# Tilted anisotropic substrate: principal conductivities from plates and rods

## Problem

A model substrate stands in for β-Ga₂O₃ cut off its principal conductivity axes. It is a monoclinic crystal with a uniform, symmetric, positive definite conductivity tensor $K$. The unit vectors $n$ and $m$ are perpendicular to each other and to the twofold axis $b$. Two wide thin plates have isothermal faces normal to $n$ and to $m$. Two long thin rods with insulated sides run along $n$ and along $m$.

The apparent conductivity is the heat flux along the sample direction, divided by the temperature drop per length along that direction. The readings below were made for this exercise and rounded. Their errors are independent, each with standard deviation $\sigma=$ 0.1 W/(m K), rounding included.

| Sample | Symbol | Reading in W/(m K) |
|---|---|---|
| plate, normal $n$ | $P$ | 17.7 |
| plate, normal $m$ | $Q$ | 13.3 |
| rod along $n$ | $R$ | 15.8 |
| rod along $m$ | $R'$ | 11.8 |

(a) Express the plate and rod conductivities through $K$. (b) Show that the rod value cannot exceed the plate value for the same direction. (c) From $P$, $Q$ and $R$, find the principal conductivities $k_1>k_2$ in the plane of $n$ and $m$, and the angle $\theta$ between $n$ and the axis of $k_1$, taken from 0° to 90°. (d) Carry the data errors through. (e) Test the model with $R'$.

## Solution

### (a) Two boundary conditions, two conductivities [5 marks]

Fourier's law is $q=-K\nabla T$. Take the limits of infinite width over thickness for the plate and infinite length over width for the rod, so that the fields are uniform.

**Plate.** Isothermal faces force the temperature gradient along the normal: $\nabla T=-g\,n$. The flux through the faces is $n\cdot q=g\,n\cdot Kn$, hence

$$k_{\rm plate}=n\cdot K n .$$

**Rod.** Insulated sides force the flux along the rod: $q=q_0\,n$. Then $\nabla T=-q_0K^{-1}n$, and the temperature drop per length along $n$ is $q_0\,n\cdot K^{-1}n$. Hence

$$k_{\rm rod}=\frac{1}{n\cdot K^{-1}n}.$$

**Reduction to the plane.** A half turn about $b$ reverses $n$ and $m$ but keeps $b$. Symmetry under this turn requires $K_{nb}=-K_{nb}$ and $K_{mb}=-K_{mb}$, so both vanish. The block in the plane of $n$ and $m$ can therefore be inverted by itself. With $s=|K_{nm}|$,

$$P=K_{nn},\qquad Q=K_{mm},\qquad R=\frac{PQ-s^2}{Q},\qquad R'=\frac{PQ-s^2}{P}.$$

### (b) Order of the two values [3 marks]

Since $K$ is positive definite, $K^{1/2}$ and $K^{-1/2}$ exist and are symmetric. The Cauchy–Schwarz inequality gives

$$1=\left(K^{1/2}n\cdot K^{-1/2}n\right)^2\le (n\cdot Kn)(n\cdot K^{-1}n)=\frac{k_{\rm plate}}{k_{\rm rod}} .$$

Equality holds if and only if $K^{1/2}n=\lambda K^{-1/2}n$ for some number $\lambda$. Multiplication by $K^{1/2}$ turns this into $Kn=\lambda n$: $n$ is a principal axis. In the present plane the difference is explicit, $P-R=s^2/Q$.

### (c) Inversion [5 marks]

The rod reading supplies the off-diagonal element:

$$s=\sqrt{Q(P-R)} .$$

The trace of the block is $P+Q$ and its determinant is $PQ-s^2=QR$. The principal values thus solve

$$k^2-(P+Q)k+QR=0,$$

$$k_{1,2}=\frac{P+Q}{2}\pm\frac{\Delta}{2},\qquad \Delta=k_1-k_2=\sqrt{(P-Q)^2+4Q(P-R)} .$$

In terms of the angle, $P=k_1\cos^2\theta+k_2\sin^2\theta$ and $Q=k_1\sin^2\theta+k_2\cos^2\theta$. Subtraction gives

$$\cos2\theta=\frac{P-Q}{\Delta},\qquad \theta=\tfrac12\arccos\frac{P-Q}{\Delta}.$$

The readings give $s=$ 5.03 W/(m K) and $\Delta=$ 11.0 W/(m K), and from these

- $k_1=$ 21.0 W/(m K),
- $k_2=$ 10.0 W/(m K),
- $\theta=$ 33.2°.

By part (a), the plate values do not contain $K_{nm}$, and the rod values contain it through its square $s^2$. The four readings therefore leave open on which side of $n$, towards $m$ or towards $-m$, the axis of $k_1$ lies.

The inversion from $P$, $Q$ and $R$ to $k_1$, $k_2$ and $\theta$ is illustrated by the plate and rod conductivities, plotted against the angle $\varphi$ between the sample direction and the axis of $k_1$, with $k_1=$ 21.0 W/(m K) and $k_2=$ 10.0 W/(m K) held fixed. The two curves meet at the principal axes, and between them the rod value lies below the plate value. The three readings used lie on the curves by construction, $P$ and $R$ at $\varphi=\theta$ and $Q$ at $\varphi=90°-\theta$.

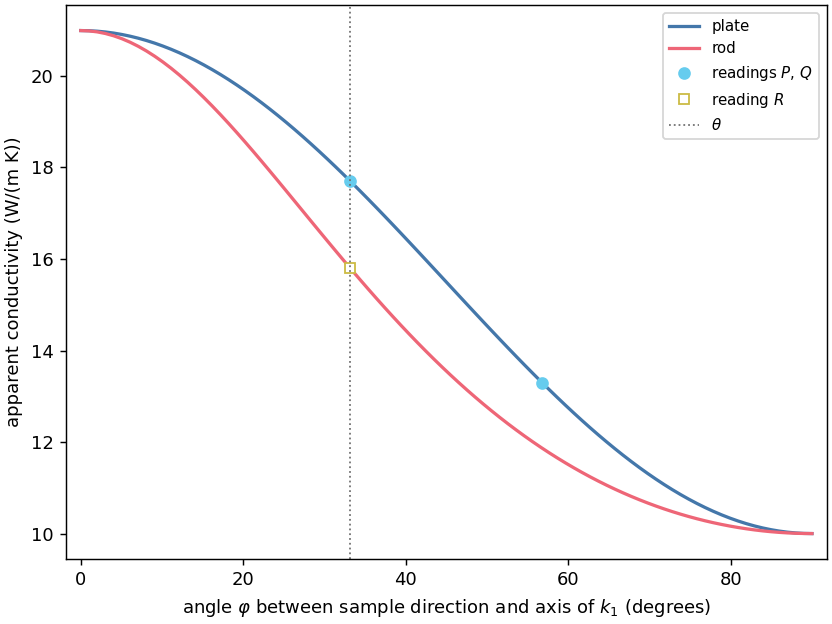

### (d) Errors [5 marks]

Differentiate the quadratic equation:

$$(2k-P-Q)\,dk=k\,dP+(k-R)\,dQ-Q\,dR .$$

The bracket on the left is $+\Delta$ for $k_1$ and $-\Delta$ for $k_2$, so

$$dk_1=\frac{k_1\,dP+(k_1-R)\,dQ-Q\,dR}{\Delta},\qquad dk_2=-\frac{k_2\,dP+(k_2-R)\,dQ-Q\,dR}{\Delta}.$$

For the angle, differentiate $\cos2\theta=(P-Q)/\Delta$ and use $\sin2\theta=2s/\Delta$:

$$d\theta=\frac{(P-Q)\,\Delta\,d\Delta-\Delta^2(dP-dQ)}{4s\Delta^2}.$$

The definition of $\Delta$ gives

$$\Delta\,d\Delta=(P-Q)(dP-dQ)+2\left[Q\,dP+(P-R)\,dQ-Q\,dR\right].$$

Insert this, use $\Delta^2-(P-Q)^2=4s^2=4Q(P-R)$, and write $M=(P+Q)/2$:

$$d\theta=\frac{Q(R-M)\,dP+M(P-R)\,dQ-\tfrac12Q(P-Q)\,dR}{s\,\Delta^2}.$$

The coefficients at the measured point are as follows. Those of $\theta$ are in degrees per W/(m K); the others are pure numbers.

| Quantity | of $dP$ | of $dQ$ | of $dR$ |
|---|---|---|---|
| $k_1$ | 1.91 | 0.47 | -1.21 |
| $k_2$ | -0.91 | 0.53 | 1.21 |
| $\theta$ | 0.38 | 2.79 | -2.77 |

For independent errors, the first-order standard deviation is $\sigma$ times the root of the sum of squares along a row:

- $k_1=$ 21.0 ± 0.2 W/(m K),
- $k_2=$ 10.0 ± 0.2 W/(m K),
- $\theta=$ 33.2° ± 0.4°.

The factor $1/s$ in $d\theta$ sets a condition on the cut. If $n$ approaches a principal axis while $k_1\ne k_2$, then $s\to0$ and $R\to P$. The coefficient of $dP$ has the numerator $Q(R-M)\to Q(P-Q)/2\ne0$, so it diverges as $1/s$. First-order propagation for $\theta$ thus requires a tilt large enough that the resulting shifts stay small.

### (e) Test with the fourth reading [2 marks]

Part (a) gives $QR=PR'$, since both products equal the determinant. The model therefore predicts

$$R'_{\rm pred}=\frac{QR}{P}=\text{11.87}\ \text{W/(m K)}.$$

The residual $R'-QR/P$ is -0.07 W/(m K). Its standard deviation follows from the four independent errors:

$$\sigma_{\rm res}=\sigma\sqrt{1+\frac{R^2}{P^2}+\frac{Q^2}{P^2}+\frac{Q^2R^2}{P^4}}=\text{0.17}\ \text{W/(m K)}.$$

The residual is smaller in magnitude than one standard deviation, so the fourth reading agrees with the model at the stated errors.